# Relaxation matrix and first-order (Rosenkranz) line mixing

## Premises and conventions

A band consists of $N$ lines $k=1,\dots,N$ with real amplitudes $d_k\neq 0$, lower-level populations $\rho_k>0$ and mutually distinct wavenumbers $\omega_k$. All $\omega$ are wavenumbers. The diagonal matrix $\omega_0$ has the entries $\omega_k$, and $p$ is the pressure.

**P1. Profile.** Collisions enter through a real relaxation matrix $W$ that depends on neither $\omega$ nor $p$. With factors common to the band left out, the absorption profile is

$$F(\omega)=\frac1\pi\,\mathrm{Im}\sum_{l,k} d_l\left[(\omega-\omega_0-ipW)^{-1}\right]_{lk}d_k\rho_k .$$

Doppler broadening is not included. Since $W$ is real, there are no line shifts of first order in $p$. The diagonal entries $W_{kk}=\gamma_k>0$ are half-widths at half maximum per unit pressure, and $g_k=p\gamma_k$. In $W_{lk}$ the column index $k$ is the line from which collisions transfer, and the row index $l$ is the line to which they transfer.

**P2. Detailed balance.** $W_{lk}\rho_k=W_{kl}\rho_l$ for all $k,l$.

**P3. Sum rule.** $\sum_l d_lW_{lk}=0$ for every $k$.

The line strengths are $S_k=\rho_kd_k^2$. Detunings from a fixed reference wavenumber $\omega_c$ are written $D=\omega-\omega_c$ and $\delta_k=\omega_k-\omega_c$.

## Results

**R1. Rosenkranz profile.** Under P1 and P2, with the poles and the residues of the resolvent each taken to first order in $p$,

$$F_{\rm R}(\omega)=\frac1\pi\sum_k S_k\,\frac{g_k+pY_k(\omega-\omega_k)}{(\omega-\omega_k)^2+g_k^2},\qquad
Y_k=2\sum_{l\neq k}\frac{d_l}{d_k}\,\frac{W_{lk}}{\omega_k-\omega_l}.$$

**R2. Zero sum of the mixing terms.** Under P1 and P2, $\sum_kS_kY_k=0$.

**R3. Cancelled wing.** Under P1 to P3, the terms in $D^{-1}$ and $D^{-2}$ of $F_{\rm R}$ vanish as $|D|\to\infty$ at fixed $p$.

**R4. Remaining wing.** Under P1 to P3, the part of $F$ linear in $p$ has the expansion

$$F^{(1)}(\omega)=\frac{p}{\pi D^4}\sum_{l,k}A_{lk}\delta_l\delta_k+O(D^{-5}),\qquad A_{lk}=d_lW_{lk}d_k\rho_k .$$

## Proof of R1

**Spectral form of the resolvent.** Let $H=\omega_0+ipW$. At $p=0$ its eigenvalues $\omega_k$ are distinct. For sufficiently small $p$ they therefore remain distinct, $H$ is diagonalisable, and its eigenvalues $\lambda_k$, right eigenvectors $R^{(k)}$ (columns) and left eigenvectors $L^{(k)}$ (rows) can be expanded in powers of $p$. Left and right eigenvectors of different eigenvalues are orthogonal, so

$$(\omega-H)^{-1}=\sum_k\frac{R^{(k)}L^{(k)}}{(L^{(k)}R^{(k)})\,(\omega-\lambda_k)} .$$

Scale the vectors so that $R^{(k)}_k=L^{(k)}_k=1$.

**First-order eigenvalues and eigenvectors.** Write $R^{(k)}_l=p\,r_l+O(p^2)$ for $l\neq k$. The terms linear in $p$ in component $l$ of $HR^{(k)}=\lambda_kR^{(k)}$ are

$$\omega_lr_l+iW_{lk}=\omega_kr_l\quad\Rightarrow\quad r_l=\frac{iW_{lk}}{\omega_k-\omega_l}.$$

Component $k$ gives $\lambda_k=\omega_k+ip\gamma_k+O(p^2)$. The same steps for $L^{(k)}H=\lambda_kL^{(k)}$ give

$$L^{(k)}_l=\frac{ipW_{kl}}{\omega_k-\omega_l}+O(p^2)\qquad(l\neq k).$$

In the product $L^{(k)}R^{(k)}$ the component $k$ contributes 1, and every other component contributes a product of two first-order terms. Hence $L^{(k)}R^{(k)}=1+O(p^2)$.

**Residues.** To first order, the numerator of the pole $\lambda_k$ in the profile is

$$a_k=\Big(d_k+ip\sum_{l\neq k}\frac{d_lW_{lk}}{\omega_k-\omega_l}\Big)\Big(d_k\rho_k+ip\sum_{l\neq k}\frac{W_{kl}\rho_ld_l}{\omega_k-\omega_l}\Big).$$

By P2, $W_{kl}\rho_l=W_{lk}\rho_k$. The second bracket is therefore $\rho_k$ times the first. Multiplying out and keeping terms up to first order,

$$a_k=\rho_kd_k^2\Big(1+2ip\sum_{l\neq k}\frac{d_l}{d_k}\frac{W_{lk}}{\omega_k-\omega_l}\Big)=S_k(1+ipY_k).$$

The factor 2 in $Y_k$ thus comes from equal contributions of the left and the right eigenvector.

**Imaginary part.** With $x=\omega-\omega_k$,

$$\mathrm{Im}\,\frac{1+ipY_k}{x-ig_k}=\mathrm{Im}\,\frac{(1+ipY_k)(x+ig_k)}{x^2+g_k^2}=\frac{g_k+pY_kx}{x^2+g_k^2}.$$

Multiplication by $S_k/\pi$ and summation over $k$ give R1. $\square$

## Proof of R2

By P2, $A_{lk}=d_ld_kW_{lk}\rho_k$ is symmetric in $l$ and $k$. From the definition of $Y_k$,

$$S_kY_k=2\sum_{l\neq k}\frac{A_{lk}}{\omega_k-\omega_l},\qquad
\sum_kS_kY_k=2\sum_{k}\sum_{l\neq k}\frac{A_{lk}}{\omega_k-\omega_l}.$$

Exchanging the names $l$ and $k$ leaves the numerator unchanged and reverses the denominator. The double sum equals its own negative, so it is zero. $\square$

## Proof of R3

Since $\omega-\omega_k=D-\delta_k$, each line has the expansion

$$\frac{g_k+pY_k(D-\delta_k)}{(D-\delta_k)^2+g_k^2}=\frac{pY_k}{D}+\frac{g_k+pY_k\delta_k}{D^2}+O(D^{-3}).$$

The sum of the $D^{-1}$ terms, weighted with $S_k$, vanishes by R2. For the $D^{-2}$ terms, average the double sum with its copy in which $l$ and $k$ are exchanged:

$$\sum_kS_kY_k\delta_k=2\sum_k\sum_{l\neq k}\frac{A_{lk}\delta_k}{\delta_k-\delta_l}
=\sum_k\sum_{l\neq k}A_{lk}\frac{\delta_k-\delta_l}{\delta_k-\delta_l}=\sum_k\sum_{l\neq k}A_{lk}.$$

The widths supply the diagonal part, because $S_kg_k=pA_{kk}$. Together,

$$\sum_kS_k(g_k+pY_k\delta_k)=p\sum_{l,k}A_{lk}=p\sum_k d_k\rho_k\sum_ld_lW_{lk}=0,$$

where the last step is P3. $\square$

Without mixing, $Y_k=0$, and the wing is $\sum_kS_kg_k/(\pi D^2)$ to leading order, which is positive. The dispersive terms cancel this wing.

## Proof of R4

For $\omega$ different from all $\omega_k$, put $X=\omega-\omega_0$. Then

$$(X-ipW)^{-1}=X^{-1}+ipX^{-1}WX^{-1}+O(p^2).$$

The first term is real. The second gives the part of $F$ linear in $p$,

$$F^{(1)}(\omega)=\frac p\pi\sum_{l,k}\frac{A_{lk}}{(\omega-\omega_l)(\omega-\omega_k)} .$$

This agrees with R1. For $l\neq k$,

$$\frac1{(\omega-\omega_l)(\omega-\omega_k)}=\frac1{\omega_k-\omega_l}\left[\frac1{\omega-\omega_k}-\frac1{\omega-\omega_l}\right],$$

and by the symmetry of $A$ both terms in the bracket contribute equally to the double sum. The result is

$$F^{(1)}=\frac p\pi\sum_kS_k\left[\frac{\gamma_k}{(\omega-\omega_k)^2}+\frac{Y_k}{\omega-\omega_k}\right],$$

which is the part of $F_{\rm R}$ linear in $p$ at fixed $\omega\neq\omega_k$.

Now expand both denominators of the double sum in powers of $1/D$:

$$F^{(1)}=\frac p\pi\sum_{m,n\ge0}\frac1{D^{m+n+2}}\sum_{l,k}A_{lk}\,\delta_l^m\delta_k^n .$$

By P3, $\sum_lA_{lk}=0$, and by symmetry $\sum_kA_{lk}=0$. Every term with $m=0$ or $n=0$ therefore vanishes. The lowest remaining term has $m=n=1$, which is R4. $\square$

## Illustration: a model Q branch of the CO$_2$ kind

**Model.** The band origin is at an assumed $\nu_0=$ 667 cm⁻¹. The branch has an assumed number of 20 lines, with $J=2n$ and $n=1,2,\dots,N$. Their positions and populations are

$$\omega_J=\nu_0+bJ(J+1),\qquad \rho_J=\frac{2J+1}{Z}\exp\left[-\frac{hcB\,J(J+1)}{k_BT}\right],$$

with assumed constants $b=$ 0.001 cm⁻¹ and $B=$ 0.39 cm⁻¹, and with $Z$ chosen so that $\sum_J\rho_J=1$. The amplitudes are assumed equal, $d_J=1$. The assumed relaxation matrix is

$$W_{lk}=\kappa(\delta_{lk}-\rho_l),$$

where $\delta_{lk}$ is the Kronecker symbol and $\kappa=$ 0.0008 cm⁻¹ kPa⁻¹ is assumed. The temperature is 300 K and the pressure 1 kPa. The results below belong to this model.

**Check of the premises.** For $l\neq k$, $W_{lk}\rho_k=-\kappa\rho_l\rho_k$ is symmetric, which is P2. The column sum is $\kappa(1-\sum_l\rho_l)=0$, which is P3 for equal amplitudes.

**Mixing coefficients.** R1 gives

$$g_k=p\kappa(1-\rho_k),\qquad pY_k=-2p\kappa\sum_{l\neq k}\frac{\rho_l}{\omega_k-\omega_l}.$$

For the line of lowest wavenumber, $J=2$, all denominators are negative and $Y_k$ is positive: $pY_2=$ 0.0117. For the line of highest wavenumber, $J=2N$, all denominators are positive and $Y_k$ is negative: $pY_{2N}=$ −0.00166.

**Absorption in the wing.** At $\omega=$ 666 cm⁻¹, below the band origin, the profiles normalised to $\sum_kS_k=1$ are:

| Profile | $F$ in cm |
|---|---|
| Lorentzian lines, $Y_k=0$ | 1.33 × 10⁻⁴ |
| Rosenkranz profile, R1 | 7.24 × 10⁻⁶ |
| Inversion of the full matrix, P1 | 7.24 × 10⁻⁶ |

Mixing lowers the absorption at this wavenumber by a factor of 18.4.

The reduction follows from the part linear in $p$. With $f_k=1/(\omega-\omega_k)$ and $A_{lk}=\kappa(\rho_k\delta_{lk}-\rho_l\rho_k)$,

$$F^{(1)}=\frac{p\kappa}\pi\Big[\sum_k\rho_kf_k^2-\Big(\sum_k\rho_kf_k\Big)^2\Big].$$

The bracket is the variance of $f_k$ over the populations. Its value gives $F^{(1)}=$ 7.24 × 10⁻⁶ cm. Far from the band the $f_k$ approach one another, and the variance falls as $D^{-4}$, in accordance with R4.

The absorption profile $F$ in the wing below the band origin is plotted against the distance $\nu_0-\omega$ on logarithmic axes, at 300 K and 1 kPa, together with the leading term of R4 for $\omega_c=\nu_0$. The Rosenkranz profile falls more steeply than the sum of Lorentzian lines, so the reduction by mixing grows with distance. Near the band the leading term lies above the Rosenkranz profile, and far out the two curves approach each other.

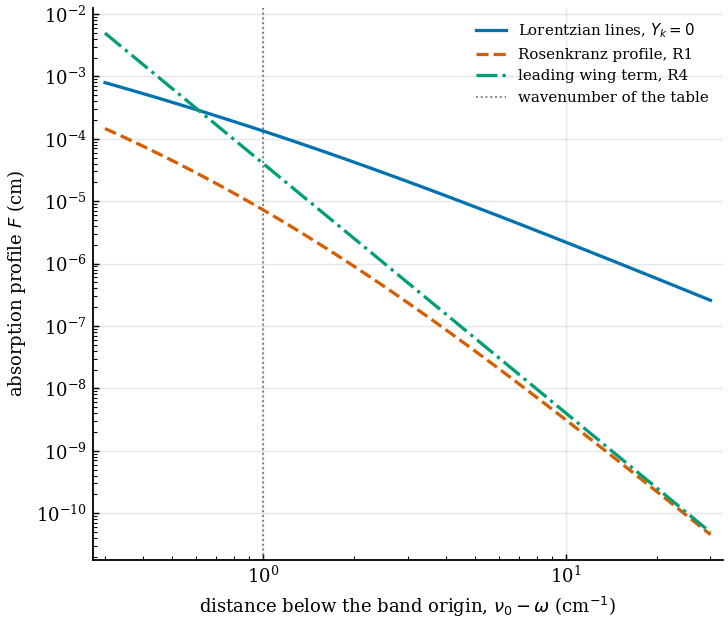

